# Zero differential overlap as the Mulliken approximation in the Löwdin basis

Zero differential overlap (ZDO) is the rule that deletes the product of two different orbitals wherever it occurs in an electron-repulsion integral. This page derives the rule for Löwdin orbitals from Mulliken's approximation for atomic orbitals and finds the parameters that go with it. We use atomic units: lengths in bohr and energies in hartree ($E_\mathrm{h}$).

## 1. Premises and notation

**Basis.** There are $N$ fixed centres, each with one real, normalised atomic orbital $\chi_\mu$ of density $\rho_\mu=\chi_\mu^2$. The orbitals are linearly independent, so the overlap matrix $S_{\mu\nu}=\int\chi_\mu\chi_\nu\,d^3r$ is symmetric and positive definite. We write $\mathbf S=\mathbf 1+\mathbf s$, where $\mathbf s$ has zeros on its diagonal.

**Hamiltonian.** A real, spin-free one-electron operator $h$ contains the kinetic energy and the attraction to all centres. Its matrix is $H_{\mu\nu}=\langle\chi_\mu|h|\chi_\nu\rangle$. The repulsion between two real densities $f$ and $g$ is

$$(f|g)=\iint\frac{f(\mathbf r_1)\,g(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

This form is symmetric and bilinear. It is positive definite because the Fourier transform of $1/r$, namely $4\pi/k^2$, is positive. The Coulomb integrals are $\gamma_{\mu\nu}=(\rho_\mu|\rho_\nu)$.

**Löwdin orbitals.** Let $\mathbf X=\mathbf S^{-1/2}$ and $\mathbf Y=\mathbf S^{1/2}$ be the symmetric, positive definite roots. The Löwdin orbitals are

$$\phi_i=\sum_\mu\chi_\mu X_{\mu i}.$$

They are orthonormal, since their overlap matrix is $\mathbf{XSX}=\mathbf 1$, and they span the same space as the atomic orbitals. A prime marks an integral over Löwdin orbitals, as in $\gamma'_{ij}=(\phi_i^2|\phi_j^2)$.

**Mulliken approximation.** Inside repulsion integrals, each product of atomic orbitals is replaced according to

$$\chi_\mu\chi_\nu\doteq\tfrac12 S_{\mu\nu}\,(\rho_\mu+\rho_\nu).\tag{1}$$

The sign $\doteq$ marks every equality that uses this replacement. Both sides of (1) integrate to $S_{\mu\nu}$, so the replacement keeps the overlap charge and assigns half of it to each centre. For $\mu=\nu$ it changes nothing. We do not apply it to the one-electron matrix.

## 2. Any number of centres

### Transforming the products

Collect the densities in the diagonal matrix $\mathbf D=\mathrm{diag}(\rho_1,\dots,\rho_N)$. The right side of (1) is then the $\mu\nu$ element of $\tfrac12(\mathbf{DS}+\mathbf{SD})$. A product of Löwdin orbitals is a linear combination of atomic products,

$$\phi_i\phi_j=\sum_{\mu\nu}X_{\mu i}\,\chi_\mu\chi_\nu\,X_{\nu j}.$$

Inserting (1) and using $\mathbf{SX}=\mathbf{XS}=\mathbf Y$ gives

$$\phi_i\phi_j\doteq\tfrac12\left[\mathbf X(\mathbf{DS}+\mathbf{SD})\mathbf X\right]_{ij}=\tfrac12\left(\mathbf{XDY}+\mathbf{YDX}\right)_{ij}.\tag{2}$$

The second matrix in the last bracket is the transpose of the first. Equation (2) therefore selects the symmetric part of $\mathbf{XDY}$.

### Expanding in the overlap

Suppose that every eigenvalue of $\mathbf s$ lies strictly between $-1$ and $1$. The binomial series then converge:

$$\mathbf X=\mathbf 1-\tfrac12\mathbf s+\tfrac38\mathbf s^2+O(s^3),\qquad \mathbf Y=\mathbf 1+\tfrac12\mathbf s-\tfrac18\mathbf s^2+O(s^3).$$

Throughout this page, orders in the overlap are counted with the densities $\rho_\mu$ and the integrals $\gamma_{\mu\nu}$ and $H_{\mu\nu}$ held fixed. Multiplying out,

$$\mathbf{XDY}=\mathbf D+\tfrac12(\mathbf{Ds}-\mathbf{sD})+\tfrac38\mathbf s^2\mathbf D-\tfrac14\mathbf{sDs}-\tfrac18\mathbf{Ds}^2+O(s^3).$$

The first-order term is antisymmetric, so it drops out of (2). The symmetric part of the second-order terms is $\tfrac18(\mathbf s^2\mathbf D+\mathbf{Ds}^2-2\,\mathbf{sDs})$. In components,

$$\phi_i\phi_j\doteq\delta_{ij}\,\rho_i+\tfrac18\sum_\mu s_{i\mu}s_{\mu j}\,(\rho_i+\rho_j-2\rho_\mu)+O(s^3).\tag{3}$$

Through first order, the overlap density of two different Löwdin orbitals vanishes, and the density of each Löwdin orbital equals that of its parent atomic orbital. By bilinearity,

$$(\phi_i\phi_j|\phi_k\phi_l)\doteq\delta_{ij}\,\delta_{kl}\,\gamma_{ik}+O(s^2).\tag{4}$$

This is the ZDO rule, obtained through first order in the overlap for any number of centres.

For $i\ne j$, the terms $\mu=i$ and $\mu=j$ of the sum in (3) vanish because $\mathbf s$ has a zero diagonal. A second-order overlap density thus requires a third centre that overlaps both $i$ and $j$. For a chain of three centres with $s_{12}=s_{23}=t$ and $s_{13}=0$,

$$\phi_1\phi_3\doteq\tfrac18t^2\,(\rho_1+\rho_3-2\rho_2)+O(t^3).$$

The leading term is nonzero unless $\rho_2$ is the mean of the other two densities. The ZDO rule therefore does not extend to second order for general $N$.

### The Pariser–Parr–Pople Hamiltonian

Because the $\phi_i$ are orthonormal, the operators $c^\dagger_{i\sigma}$ that create electrons of spin $\sigma$ in them obey the canonical anticommutation rules. The repulsion operator is

$$\hat V=\tfrac12\sum_{ijkl}\sum_{\sigma\sigma'}(\phi_i\phi_j|\phi_k\phi_l)\,c^\dagger_{i\sigma}c^\dagger_{k\sigma'}c_{l\sigma'}c_{j\sigma}.$$

Define $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. Under ZDO the surviving terms have $j=i$ and $l=k$, and anticommuting the operators turns their spin sum into $n_in_k-\delta_{ik}n_i$. Since $n_{i\sigma}^2=n_{i\sigma}$, we have $n_i^2-n_i=2n_{i\uparrow}n_{i\downarrow}$. The electronic Hamiltonian takes the Pariser–Parr–Pople (PPP) form

$$\hat H_\mathrm{PPP}=\sum_{ij\sigma}H'_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+\sum_i\gamma'_{ii}\,n_{i\uparrow}n_{i\downarrow}+\sum_{i<k}\gamma'_{ik}\,n_in_k.\tag{5}$$

By (4), the $\gamma'_{ik}$ equal the atomic Coulomb integrals through first order. The one-electron matrix, however, changes already at first order:

$$\mathbf H'=\mathbf{XHX}=\mathbf H-\tfrac12(\mathbf{sH}+\mathbf{Hs})+O(s^2).$$

A first-order treatment that uses ZDO must therefore use the transformed one-electron matrix as well.

## 3. Two centres to all orders

### Orbitals and densities

Call the two atomic orbitals $a$ and $b$ and their overlap $S$, with $|S|<1$. The overlap matrix has eigenvectors $(1,\pm1)/\sqrt2$ and eigenvalues $1\pm S$. Taking the inverse square root of each eigenvalue gives

$$\phi_1=pa+qb,\qquad\phi_2=qa+pb,$$

$$p=\frac12\left(\frac1{\sqrt{1+S}}+\frac1{\sqrt{1-S}}\right),\qquad q=\frac12\left(\frac1{\sqrt{1+S}}-\frac1{\sqrt{1-S}}\right).$$

From $(p\pm q)^2=1/(1\pm S)$ and the product $(p+q)(p-q)$ we obtain

$$p^2+q^2=\frac1{1-S^2},\qquad 2pq=-\frac S{1-S^2},\qquad p^2-q^2=\frac1{\sqrt{1-S^2}}.\tag{6}$$

Define the residual density that the Mulliken approximation discards,

$$\Delta=ab-\tfrac12S\,(a^2+b^2).$$

The overlap density is $\phi_1\phi_2=pq\,(a^2+b^2)+(p^2+q^2)\,ab$, and (6) turns it into

$$\phi_1\phi_2=\frac{\Delta}{1-S^2}.\tag{7}$$

No approximation has entered (7). **For two centres, setting $\Delta$ to zero and setting $\phi_1\phi_2$ to zero are the same condition, at any $|S|<1$.** This step does not require the centres to be equivalent.

The difference of the two Löwdin densities is $(p^2-q^2)(a^2-b^2)$, and their sum is $(p^2+q^2)(a^2+b^2)+4pq\,ab$. Using (6) and eliminating $ab$ in favour of $\Delta$,

$$\phi_1^2-\phi_2^2=\frac{a^2-b^2}{\sqrt{1-S^2}},\tag{8}$$

$$\phi_1^2+\phi_2^2=a^2+b^2-\frac{2S\,\Delta}{1-S^2}.\tag{9}$$

### Coulomb integrals of equivalent centres

We now add the premise that a reflection exchanges $a$ and $b$ and leaves $h$ unchanged. It then exchanges $\phi_1$ and $\phi_2$ too, so $\gamma_{11}=\gamma_{22}$ and $H_{11}=H_{22}$ in both bases. Bilinearity gives

$$(a^2\pm b^2|a^2\pm b^2)=2(\gamma_{11}\pm\gamma_{12}),$$

and the same relation holds for the Löwdin densities with primed integrals. Taking half the self-repulsion of each side of (8) yields

$$U'\equiv\gamma'_{11}-\gamma'_{12}=\frac{\gamma_{11}-\gamma_{12}}{1-S^2}.\tag{10}$$

The residual $\Delta$ is absent from (8), so (10) holds with or without the Mulliken approximation. The same operation on (9), with $\Delta\doteq0$, yields

$$\gamma'_{11}+\gamma'_{12}\doteq\gamma_{11}+\gamma_{12}.\tag{11}$$

Adding and subtracting (10) and (11),

$$\gamma'_{11}\doteq\gamma_{11}+d,\qquad\gamma'_{12}\doteq\gamma_{12}-d,\qquad d=\frac{S^2\,(\gamma_{11}-\gamma_{12})}{2(1-S^2)}.\tag{12}$$

The difference $\gamma_{11}-\gamma_{12}$ is half the self-repulsion of $a^2-b^2$, so $d\ge0$. Within the Mulliken approximation, orthogonalisation raises the one-centre repulsion and lowers the two-centre repulsion by the same amount. The shift starts at order $S^2$, in agreement with (4).

### One-electron integrals

Expanding the Löwdin orbitals gives $H'_{11}=(p^2+q^2)H_{11}+2pq\,H_{12}$ and $H'_{12}=2pq\,H_{11}+(p^2+q^2)H_{12}$. With (6), the site energy $\alpha'$ and the resonance integral $\beta'$ are

$$\alpha'\equiv H'_{11}=\frac{H_{11}-SH_{12}}{1-S^2},\qquad\beta'\equiv H'_{12}=\frac{H_{12}-SH_{11}}{1-S^2}.\tag{13}$$

Neither formula uses (1). Adding a constant $C$ to $h$ adds $C$ to $H_{11}$ and $CS$ to $H_{12}$. By (13), $\alpha'$ then shifts by $C$ and $\beta'$ stays the same. Thus $\beta'$ is independent of the zero of energy, whereas $H_{12}$ depends on it whenever $S\ne0$.

## 4. The terms that the approximation discards

For equivalent centres, two further atomic integrals complete the set: the hybrid integral $L=(a^2|ab)$ and the exchange integral $K=(ab|ab)$. From the definition of $\Delta$ and the reflection symmetry,

$$\lambda\equiv(a^2|\Delta)=(b^2|\Delta)=L-\tfrac12S\,(\gamma_{11}+\gamma_{12}),$$

$$\kappa\equiv(\Delta|\Delta)=K-2SL+\tfrac12S^2\,(\gamma_{11}+\gamma_{12}).$$

The Löwdin exchange integral $K'$ is the self-repulsion of (7). By symmetry, the Löwdin hybrid integral $L'=(\phi_1^2|\phi_1\phi_2)$ is half the repulsion between (9) and (7). Hence

$$K'=\frac{\kappa}{(1-S^2)^2},\qquad L'=\frac{\lambda}{1-S^2}-\frac{S\kappa}{(1-S^2)^2}.\tag{14}$$

Half the self-repulsion of (9), now with $\Delta$ retained, is

$$\gamma'_{11}+\gamma'_{12}=\gamma_{11}+\gamma_{12}-\frac{4S\lambda}{1-S^2}+\frac{2S^2\kappa}{(1-S^2)^2}.\tag{15}$$

The Mulliken approximation sets $\lambda$ and $\kappa$ to zero, which removes $L'$ and $K'$ and reduces (15) to (11). Because (10) is unaffected, the approximation makes the same absolute error in $\gamma'_{11}$ as in $\gamma'_{12}$.

## 5. Two electrons on two equivalent centres

Take the spatial products $|ij\rangle=\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)$ in the order $11,12,21,22$. Their Hamiltonian matrix elements are $H'_{ik}\delta_{jl}+\delta_{ik}H'_{jl}+(\phi_i\phi_k|\phi_j\phi_l)$ between $|ij\rangle$ and $|kl\rangle$. With $\tau=\beta'+L'$, the matrix is

$$2\alpha'\,\mathbf 1+\begin{pmatrix}\gamma'_{11}&\tau&\tau&K'\\ \tau&\gamma'_{12}&K'&\tau\\ \tau&K'&\gamma'_{12}&\tau\\ K'&\tau&\tau&\gamma'_{11}\end{pmatrix}.$$

The combination $|12\rangle-|21\rangle$ is antisymmetric in the electrons and so belongs to the spin triplet. The combination $|11\rangle-|22\rangle$ is a singlet that is odd under the reflection. Both are eigenvectors, with energies

$$E_\mathrm{T}=2\alpha'+\gamma'_{12}-K',\qquad E_\mathrm{O}=2\alpha'+\gamma'_{11}-K'.$$

The even singlets $(|11\rangle+|22\rangle)/\sqrt2$ and $(|12\rangle+|21\rangle)/\sqrt2$ have diagonal elements $2\alpha'+\gamma'_{11}+K'$ and $2\alpha'+\gamma'_{12}+K'$, and they are coupled by $2\tau$. The roots of this $2\times2$ problem are

$$E_\pm=2\alpha'+\tfrac12(\gamma'_{11}+\gamma'_{12})+K'\pm\sqrt{\tfrac14U'^2+4\tau^2}.$$

Subtraction gives two gaps that contain neither $\alpha'$ nor the sum (15):

$$E_\mathrm{O}-E_\mathrm{T}=U',\qquad E_\mathrm{T}-E_-=\sqrt{\tfrac14U'^2+4\tau^2}-\tfrac12U'-2K'.\tag{16}$$

The PPP Hamiltonian (5) corresponds to $L'=K'=0$. With the parameters (12) and (13) it reproduces the first gap of the two-orbital model without error, and its error in the second gap comes from $L'$ and $K'$.

## 6. Numerical illustration: the 1s pair of H₂

We model H₂ by two unit nuclear charges at an assumed separation $R$ of 1.4 bohr. The orbitals are 1s functions with an assumed exponent of 1: $a=e^{-r_a}/\sqrt\pi$ and $b=e^{-r_b}/\sqrt\pi$, where $r_a$ and $r_b$ are the distances to the nuclei. All numbers below belong to this model.

### Atomic integrals

By Gauss's law, the density $a^2$ produces the potential $v(r_a)=[1-(1+r_a)e^{-2r_a}]/r_a$. The integrals $\gamma_{11}$, $\gamma_{12}$ and $L$ are the integrals of $v(r_a)$ against $a^2$, $b^2$ and $ab$. Each orbital is an eigenfunction of its own atom with energy $-\tfrac12$, so $H_{11}=-\tfrac12-v(R)$ and $H_{12}=-\tfrac12S-\int(ab/r_a)\,d^3r$.

Introduce the coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$ and the azimuth $\varphi$, with volume element $\tfrac18R^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. The integrands become polynomials times exponentials, and they integrate to

$$S=e^{-R}\left(1+R+\tfrac13R^2\right),\qquad\gamma_{11}=\tfrac58,$$

$$H_{11}=-\frac12-\frac1R+e^{-2R}\left(1+\frac1R\right),\qquad H_{12}=-\frac S2-e^{-R}(1+R),$$

$$\gamma_{12}=\frac1R-e^{-2R}\left(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\right),$$

$$L=e^{-R}\left(R+\frac18+\frac5{16R}\right)-e^{-3R}\left(\frac18+\frac5{16R}\right).$$

For $K$ we use Neumann's expansion of $1/r_{12}$, whose azimuthal average is $(2/R)\sum_l(2l+1)P_l(\xi_<)Q_l(\xi_>)P_l(\eta_1)P_l(\eta_2)$. Here $P_l$ and $Q_l$ are the Legendre functions of the first and second kind, and $\xi_<$ and $\xi_>$ are the smaller and larger of $\xi_1$ and $\xi_2$. Since $ab=e^{-R\xi}/\pi$ and $\xi^2-\eta^2=\tfrac23[P_2(\xi)-P_2(\eta)]$, the $\eta$ integrals select $l=0$ and $l=2$. They leave

$$K=\frac{4R^5}{45}\int_1^\infty d\xi\,e^{-R\xi}\left[5P_2(\xi)Q_0(\xi)+Q_2(\xi)\right]\int_1^\xi dx\,P_2(x)\,e^{-Rx},$$

which we evaluate by quadrature. At the assumed separation the overlap is $S$ = 0.7529, and the other integrals, in $E_\mathrm{h}$, are:

| $H_{11}$ | $H_{12}$ | $\gamma_{11}$ | $\gamma_{12}$ | $L$ | $K$ |
|---|---|---|---|---|---|
| -1.1100 | -0.9683 | 0.6250 | 0.5035 | 0.4259 | 0.3233 |

At the bond midpoint $a=b$, so $\Delta=(1-S)a^2>0$ there and the residual does not vanish. Its integrals are $\lambda$ = 0.00103 $E_\mathrm{h}$ and $\kappa$ = 0.00185 $E_\mathrm{h}$.

### Löwdin parameters and gaps

The table compares three treatments, with all entries in $E_\mathrm{h}$. The first retains $\Delta$ and uses (10) and (13)–(15). The second is the Mulliken approximation in closed form, (12) and (13). The third truncates the second at first order in $S$, so that $\gamma'_{ij}=\gamma_{ij}$ and $\beta'=H_{12}-SH_{11}$. The gaps follow from (16) in each case.

| Quantity | All integrals kept | Mulliken, closed form | Mulliken, first order |
|---|---|---|---|
| $\beta'$ | -0.3060 | -0.3060 | -0.1325 |
| $\gamma'_{11}$ | 0.7065 | 0.7045 | 0.6250 |
| $\gamma'_{12}$ | 0.4260 | 0.4240 | 0.5035 |
| $L'$ | -0.0051 | 0 | 0 |
| $K'$ | 0.0099 | 0 | 0 |
| $E_\mathrm{O}-E_\mathrm{T}$ | 0.2805 | 0.2805 | 0.1215 |
| $E_\mathrm{T}-E_-$ | 0.4777 | 0.4876 | 0.2111 |

Applied directly to the atomic orbitals, ZDO would delete $L$ and $K$, each of which exceeds half of $\gamma_{11}$. In the Löwdin basis the deleted integrals $L'$ and $K'$ have magnitudes of 0.72% and 1.4% of $\gamma'_{11}$. The closed form underestimates each of the two Coulomb integrals by 0.0020 $E_\mathrm{h}$.

The convergence of the overlap expansion of $U'$ and $\beta'$ is set by their common factor

$$\frac1{1-S^2}=\sum_{k=0}^{n-1}S^{2k}+\frac{S^{2n}}{1-S^2}.$$

Keeping $n$ terms leaves a relative error of $S^{2n}$. First order corresponds to $n=1$, and in this model it misses 56.7% of both quantities. Bringing the relative error below 0.01 takes 9 terms, which carries the geometric series to the power 16 of $S$.

For the gap $E_\mathrm{T}-E_-$, the first-order treatment is too low by 56%, whereas the closed form is too high by 2.1%. At this overlap, truncating the expansion costs more than ten times as much accuracy in that gap as the Mulliken approximation itself.

The closed form stays close to the result with all integrals kept over the whole range of separations in the figure, while the first-order curve falls far below both at short distances. The curves show the gap $E_\mathrm{T}-E_-$ against $R$ with the orbital exponent held at 1, and the vertical line marks the tabulated case, $R$ = 1.4 bohr. Truncation multiplies both $U'$ and $\beta'$ by $1-S^2$, so by (16) the first-order gap is $1-S^2$ times the closed-form gap and approaches it only as the centres separate and the overlap becomes small.

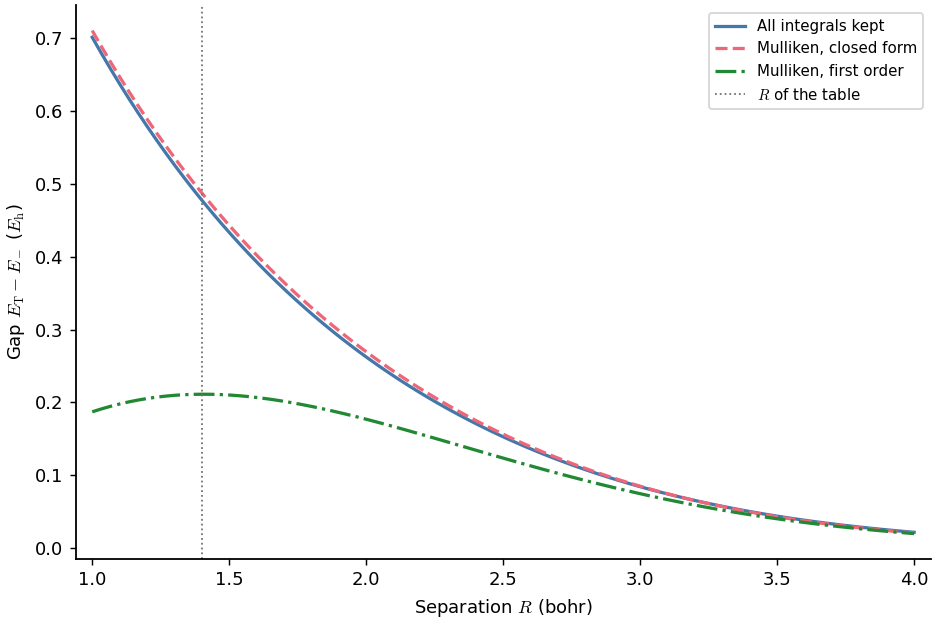

